# The Bloch-periodic Helmholtz Green function by Ewald's method

### At the definition: what the sum means

Let $\mathbf R$ run over a three-dimensional Bravais lattice with primitive-cell volume $V$, and $\mathbf G$ over its reciprocal lattice, so that $e^{i\mathbf G\cdot\mathbf R}=1$. The Bloch vector $\mathbf k$ is real. Write $\mathbf K=\mathbf k+\mathbf G$ and $K=|\mathbf K|$. The point $\mathbf r$ is not a lattice site, and $d=|\mathbf r-\mathbf R|$. With $z=q^2$, define

$$\Phi(\mathbf r;z)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\frac{e^{iqd}}{d},\qquad \operatorname{Im}q>0. \tag{1}$$

Each spherical wave obeys $(\nabla^2+z)\,e^{iqd}/d=-4\pi\delta(\mathbf r-\mathbf R)$, which fixes the sign and normalisation:

$$(\nabla^2+z)\,\Phi=-4\pi\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\delta(\mathbf r-\mathbf R). \tag{2}$$

Shifting the summation index gives the Bloch property $\Phi(\mathbf r+\mathbf R';z)=e^{i\mathbf k\cdot\mathbf R'}\Phi(\mathbf r;z)$.

The number of sites within a distance $d$ grows as $d^3$, while the terms fall as $e^{-d\operatorname{Im}q}/d$. The sum therefore converges absolutely and locally uniformly for $\operatorname{Im}q>0$, and is analytic in the $z$ plane cut along $[0,\infty)$. For real $q$ absolute convergence is lost, and $\Phi$ is defined as the limit $\operatorname{Im}q\to0^+$. We rearrange the sum at $q=i\kappa$ with $\kappa>0$, and continue the result in $z$ afterwards.

### At the integral representation: one antiderivative suffices

For $\xi>0$ and any complex $q$, put

$$F(d,\xi)=\frac1{2d}\left[e^{iqd}\operatorname{erfc}\Big(\xi d+\frac{iq}{2\xi}\Big)+e^{-iqd}\operatorname{erfc}\Big(\xi d-\frac{iq}{2\xi}\Big)\right], \tag{3}$$

where $\operatorname{erfc}'(t)=-(2/\sqrt\pi)e^{-t^2}$. The squared arguments are $\xi^2d^2\pm iqd-z/4\xi^2$. On differentiating with respect to $\xi$, their cross terms cancel the prefactors $e^{\pm iqd}$, and both terms acquire the same exponential. The inner derivatives $d\mp iq/2\xi^2$ add up to $2d$. Hence

$$\frac{\partial F}{\partial\xi}=-\frac2{\sqrt\pi}\,e^{-\xi^2d^2+z/4\xi^2}.$$

Since $F\to0$ as $\xi\to\infty$, for any $\eta>0$

$$F(d,\eta)=\frac2{\sqrt\pi}\int_\eta^\infty e^{-\xi^2d^2+z/4\xi^2}\,\mathrm d\xi. \tag{4}$$

Now take $q=i\kappa$ and let the lower limit go to zero. The first argument in (3) tends to $-\infty$, where erfc tends to 2. The second tends to $+\infty$, where erfc vanishes. Thus

$$\frac{e^{-\kappa d}}{d}=\frac2{\sqrt\pi}\int_0^\infty e^{-\xi^2d^2-\kappa^2/4\xi^2}\,\mathrm d\xi. \tag{5}$$

For $z>0$ the corresponding integral along the real axis diverges at $\xi=0$. This is the reason for starting at negative $z$.

### At the split: the broad Gaussians go to reciprocal space

Insert (5) in (1) and cut the integral at $\xi=\eta$, an inverse length that we are free to choose. The part $\xi>\eta$ gives $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}F(d,\eta)$. In the part $\xi<\eta$, Fubini's theorem lets the sum pass inside the integral, because the absolute values are bounded by the convergent sum $\sum_{\mathbf R}e^{-\kappa d}/d$. That part is

$$\Phi_{\rm rec}=\frac2{\sqrt\pi}\int_0^\eta e^{z/4\xi^2}\,\Theta(\mathbf r,\xi)\,\mathrm d\xi,\qquad \Theta=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}e^{-\xi^2|\mathbf r-\mathbf R|^2}.$$

The function $e^{-i\mathbf k\cdot\mathbf r}\Theta$ is smooth and lattice-periodic, so it equals its Fourier series. In the coefficient of $e^{i\mathbf G\cdot\mathbf r}$, substitute $\mathbf s=\mathbf r-\mathbf R$ term by term. The phases $e^{i\mathbf k\cdot\mathbf R}e^{-i\mathbf K\cdot\mathbf R}$ equal 1, and the shifted cells fill all space:

$$\frac1V\int_{\rm cell}e^{-i\mathbf K\cdot\mathbf r}\,\Theta\,\mathrm d^3r=\frac1V\int e^{-i\mathbf K\cdot\mathbf s-\xi^2s^2}\,\mathrm d^3s=\frac{\pi^{3/2}}{V\xi^3}\,e^{-K^2/4\xi^2}.$$

This gives Poisson's identity in the form needed here:

$$\Theta(\mathbf r,\xi)=\frac{\pi^{3/2}}{V\xi^3}\sum_{\mathbf G}e^{i\mathbf K\cdot\mathbf r}\,e^{-K^2/4\xi^2}. \tag{6}$$

The remaining integral follows from $u=1/4\xi^2$, for which $\mathrm d\xi/\xi^3=-2\,\mathrm du$:

$$\int_0^\eta e^{(z-K^2)/4\xi^2}\,\frac{\mathrm d\xi}{\xi^3}=2\int_{1/4\eta^2}^\infty e^{-(K^2-z)u}\,\mathrm du=\frac{2\,e^{(z-K^2)/4\eta^2}}{K^2-z}.$$

It converges because $K^2-z=K^2+\kappa^2>0$. These positive values have a finite sum over $\mathbf G$, which justifies integrating term by term. The constants combine to $(2/\sqrt\pi)(\pi^{3/2}/V)\cdot2=4\pi/V$, and therefore

$$\boxed{\;\Phi=\frac{4\pi}{V}\sum_{\mathbf G}e^{i\mathbf K\cdot\mathbf r}\,\frac{e^{(z-K^2)/4\eta^2}}{K^2-z}+\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,F(d,\eta)\;} \tag{7}$$

### At the return to real wave numbers

The integral (4) stays away from $\xi=0$ and is an entire function of $z$. Bounding $|e^{z/4\xi^2}|$ by $e^{|z|/4\eta^2}$ gives

$$|F(d,\eta)|\le e^{|z|/4\eta^2}\,\frac{\operatorname{erfc}(\eta d)}{d}. \tag{8}$$

The direct-space sum in (7) thus converges uniformly on bounded sets of $z$ and is entire. The reciprocal sum has Gaussian convergence on compact sets that avoid the points $z=K^2$, and is meromorphic. Expressions (1) and (7) agree on the negative real axis, so by the identity theorem they agree on the whole cut plane.

Equation (7) also supplies the limit onto the cut. It holds for real $\mathbf k$, any $\eta>0$, any $\mathbf r$ off the lattice and any complex $z$ different from all the $K^2$. Between these points the limits from above and below the cut coincide, so outgoing and incoming spherical waves sum to the same function.

For real $q$ the two terms of (3) are complex conjugates, and

$$F(d,\eta)=\frac1d\operatorname{Re}\left[e^{iqd}\operatorname{erfc}\Big(\eta d+\frac{iq}{2\eta}\Big)\right]. \tag{9}$$

The Bloch phase stays outside the real part. For $q=i\kappa$ the two terms of (3) are real and unequal, and both must be kept.

### At the poles: why they do not move with the splitting parameter

For a particle of mass $m$ and energy $E=\hbar^2z/2m$, the points $z=K^2$ are the empty-lattice bands $E=\hbar^2|\mathbf k+\mathbf G|^2/2m$. At its own pole, the Gaussian factor of a reciprocal term equals 1. If $M$ vectors $\mathbf K$ share the length $K_0$, then

$$\Phi=\frac{4\pi}{V}\,\frac{1}{K_0^2-z}\sum_{K=K_0}e^{i\mathbf K\cdot\mathbf r}+\text{terms regular at }z=K_0^2. \tag{10}$$

Neither position nor residue contains $\eta$. Distinct plane waves are linearly independent, so the residue does not vanish identically, although it may have nodes in $\mathbf r$.

### At the choice of the splitting parameter: both parts grow

Let $z>0$ and $x=z/4\eta^2$. Substituting $v=\eta^2/\xi^2$ in (4) gives

$$F=\frac{\eta}{\sqrt\pi}\int_0^1 v^{-3/2}\,e^{-\eta^2d^2/v}\,e^{xv}\,\mathrm dv\;\sim\;\frac{\eta}{\sqrt\pi}\,e^{-\eta^2d^2}\,\frac{e^x}{x}.$$

The last form is the endpoint contribution at $v=1$, obtained by one integration by parts, for $x\to\infty$ at fixed $\eta$ and $d$. In the same limit a reciprocal term with fixed $\mathbf K$ behaves as

$$-\frac{\pi}{V\eta^2}\,e^{i\mathbf K\cdot\mathbf r}\,e^{-K^2/4\eta^2}\,\frac{e^x}{x}.$$

The terms of both parts thus grow as $e^{q^2/4\eta^2}$, apart from a power. Summed over their lattices, with the Bloch phases included, the two leading forms are equal and opposite by (6) at $\xi=\eta$. Rounding errors need not cancel in this way: a relative error $\delta$ in a term is an absolute error proportional to $\delta\,e^x/x$. To keep $x$ below a chosen $x_{\max}$, one needs $\eta\ge q/(2\sqrt{x_{\max}})$.

The number of terms gives a second condition. The exponential factors $e^{x-\eta^2d^2}$ and $e^{x-K^2/4\eta^2}$ fall below a tolerance $\varepsilon$ beyond $d=p/\eta$ and $K=2\eta p$, where $p^2=x+\ln(1/\varepsilon)$. Counting points by the volumes of these two spheres gives

$$\frac{4\pi p^3}{3}\left(\frac1{\eta^3V}+\frac{\eta^3V}{\pi^3}\right)$$

terms. The two contributions have a product independent of $\eta$, so at fixed $p$ their sum is least when they are equal, at $\eta_0=\sqrt\pi\,V^{-1/3}$.

### At the lattice site: removing the singularity

As $\mathbf r\to0$, the term $\mathbf R=0$ diverges as $1/r$. Writing $1/r=(2/\sqrt\pi)\int_0^\infty e^{-\xi^2r^2}\mathrm d\xi$ and using (4),

$$F(r,\eta)-\frac1r=\frac2{\sqrt\pi}\left[\int_\eta^\infty e^{-\xi^2r^2}\big(e^{z/4\xi^2}-1\big)\,\mathrm d\xi-\int_0^\eta e^{-\xi^2r^2}\,\mathrm d\xi\right].$$

The first integrand is bounded by a constant times $\xi^{-2}$, independently of $r$, so dominated convergence allows us to set $r=0$. Expand the exponential, keeping the notation $x=z/4\eta^2$ for any $z$. The power $n\ge1$ integrates to $\eta x^n/[n!\,(2n-1)]$. The second integral contributes $-\eta$, which is the same expression at $n=0$. The regular part $\Lambda=\lim_{r\to0}(\Phi-1/r)$ is therefore

$$\Lambda(\mathbf k,z)=\frac{4\pi}{V}\sum_{\mathbf G}\frac{e^{(z-K^2)/4\eta^2}}{K^2-z}+\sum_{\mathbf R\ne0}e^{i\mathbf k\cdot\mathbf R}F(|\mathbf R|,\eta)+\frac{2\eta}{\sqrt\pi}\sum_{n=0}^\infty\frac{x^n}{n!\,(2n-1)}. \tag{11}$$

Call the three pieces the reciprocal, direct and on-site parts. Pairing $\mathbf R$ with $-\mathbf R$ shows that $\Lambda$ is real for real $z$.

### At the band condition: point scatterers

Define a point scatterer of scattering length $a_s\ne0$ by a boundary condition. The wave function obeys $(\nabla^2+z)\psi=0$ between the sites, and near the origin

$$\psi=C\left(\frac1r-\frac1{a_s}\right)+o(1).$$

Bloch's condition fixes the behaviour at the other sites. Then $\psi$ satisfies (2) with the source multiplied by $C$, and its plane-wave coefficients obey $(K^2-z)\psi_{\mathbf K}=4\pi C/V$. There are two cases.

If $z$ equals an $M$-fold empty-lattice level, this equation forces $C=0$. The solutions are the $M-1$ independent combinations of the degenerate plane waves that vanish at the sites. Their energy is unshifted.

Otherwise $\psi=C\Phi$, and the boundary condition becomes

$$\Lambda(\mathbf k,z)=-\frac1{a_s}. \tag{12}$$

To count its roots, subtract the plane-wave series of $\Phi$ at two energies. The singularities $1/r$ cancel, and the difference, whose coefficients fall as $K^{-4}$, converges absolutely at $\mathbf r=0$. Dividing by the difference in $z$ and taking the limit gives

$$\frac{\partial\Lambda}{\partial z}=\frac{4\pi}{V}\sum_{\mathbf G}\frac1{(K^2-z)^2}>0.$$

So $\Lambda$ rises from $-\infty$ to $+\infty$ between neighbouring poles, and (12) has a single root in each such interval. One further root lies below the lowest pole, because (1) gives $\Lambda+\kappa\to0$ as $z=-\kappa^2\to-\infty$.

For $a_s\to0$, the pole term of (10) balances $-1/a_s$, and the root beside an $M$-fold level is shifted by

$$\Delta E^{(1)}=\frac{\hbar^2}{2m}\,\frac{4\pi Ma_s}{V} \tag{13}$$

to first order in $a_s$.

### In numbers: a point-scatterer model of bcc lithium

Take a bcc lattice with an assumed cube edge $L$ of 3.5 Å, an assumed scattering length of 0.3 Å and the free-electron mass. The results belong to this model and are not properties of the metal. Here $V=L^3/2$ and $\eta_0L$ = 2.23.

We evaluate (11) with (9) at $\eta L=5/2$, keeping $|\mathbf R|^2\le5L^2$, $K^2\le14\,(2\pi/L)^2$ and $n\le30$. At four points of the Brillouin zone, the table gives the lowest empty-lattice level $E_0$ and the root $E$ of (12) next above it.

| Point | $\mathbf kL/2\pi$ | $M$ | $E_0$ (eV) | $E$ (eV) | $E-E_0$ (eV) | $\Delta E^{(1)}$ (eV) |
|---|---|---|---|---|---|---|
| Γ | (0, 0, 0) | 1 | 0 | 0.937 | 0.937 | 0.670 |
| N | (1/2, 1/2, 0) | 2 | 6.139 | 7.594 | 1.454 | 1.340 |
| P | (1/2, 1/2, 1/2) | 4 | 9.209 | 12.243 | 3.034 | 2.680 |
| H | (1, 0, 0) | 6 | 12.279 | 16.726 | 4.447 | 4.020 |

In all four rows the shift exceeds the first-order value (13).

At the root for H, the three parts of $L\Lambda$ take the following values for two choices of $\eta$.

| $\eta L$ | $e^x$ | Reciprocal | Direct | On-site | Total |
|---|---|---|---|---|---|
| 5/2 | 8.59 | -18.43756 | -0.11449 | 6.88538 | -11.66667 |
| 2 | 28.8 | -25.72060 | -1.65656 | 15.71049 | -11.66667 |

Each part is larger in magnitude at the smaller $\eta$, while the total stays at $-L/a_s$.

The splitting parameter $\eta L$ is varied in the figure, which shows the three parts of $L\Lambda$ at H with the energy fixed at the root, 16.726 eV; three shells of neighbours suffice for the direct part on this scale. Towards small $\eta$ the reciprocal and on-site parts grow rapidly with opposite signs, so the total $-L/a_s$, marked by the horizontal line, results from an increasing cancellation. Above $\eta_0L$ = 2.23 the direct part soon becomes negligible, and the other two carry the whole sum.

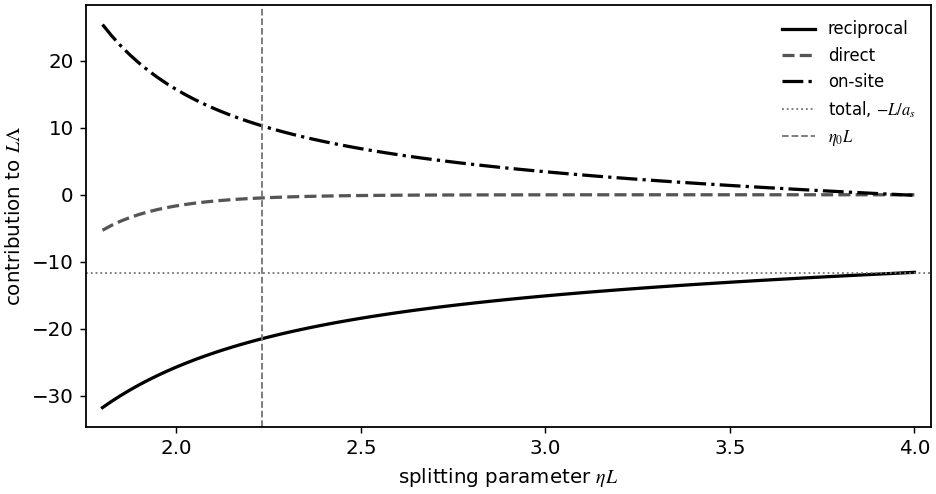

Along the line from Γ to N, the two lowest poles approach each other and merge at N. The root between them is squeezed onto their common value, and becomes the unshifted state with nodes on the sites. This band of the model therefore runs from 0.937 eV at Γ to 6.14 eV at N, where a gap of 1.45 eV separates it from the next level.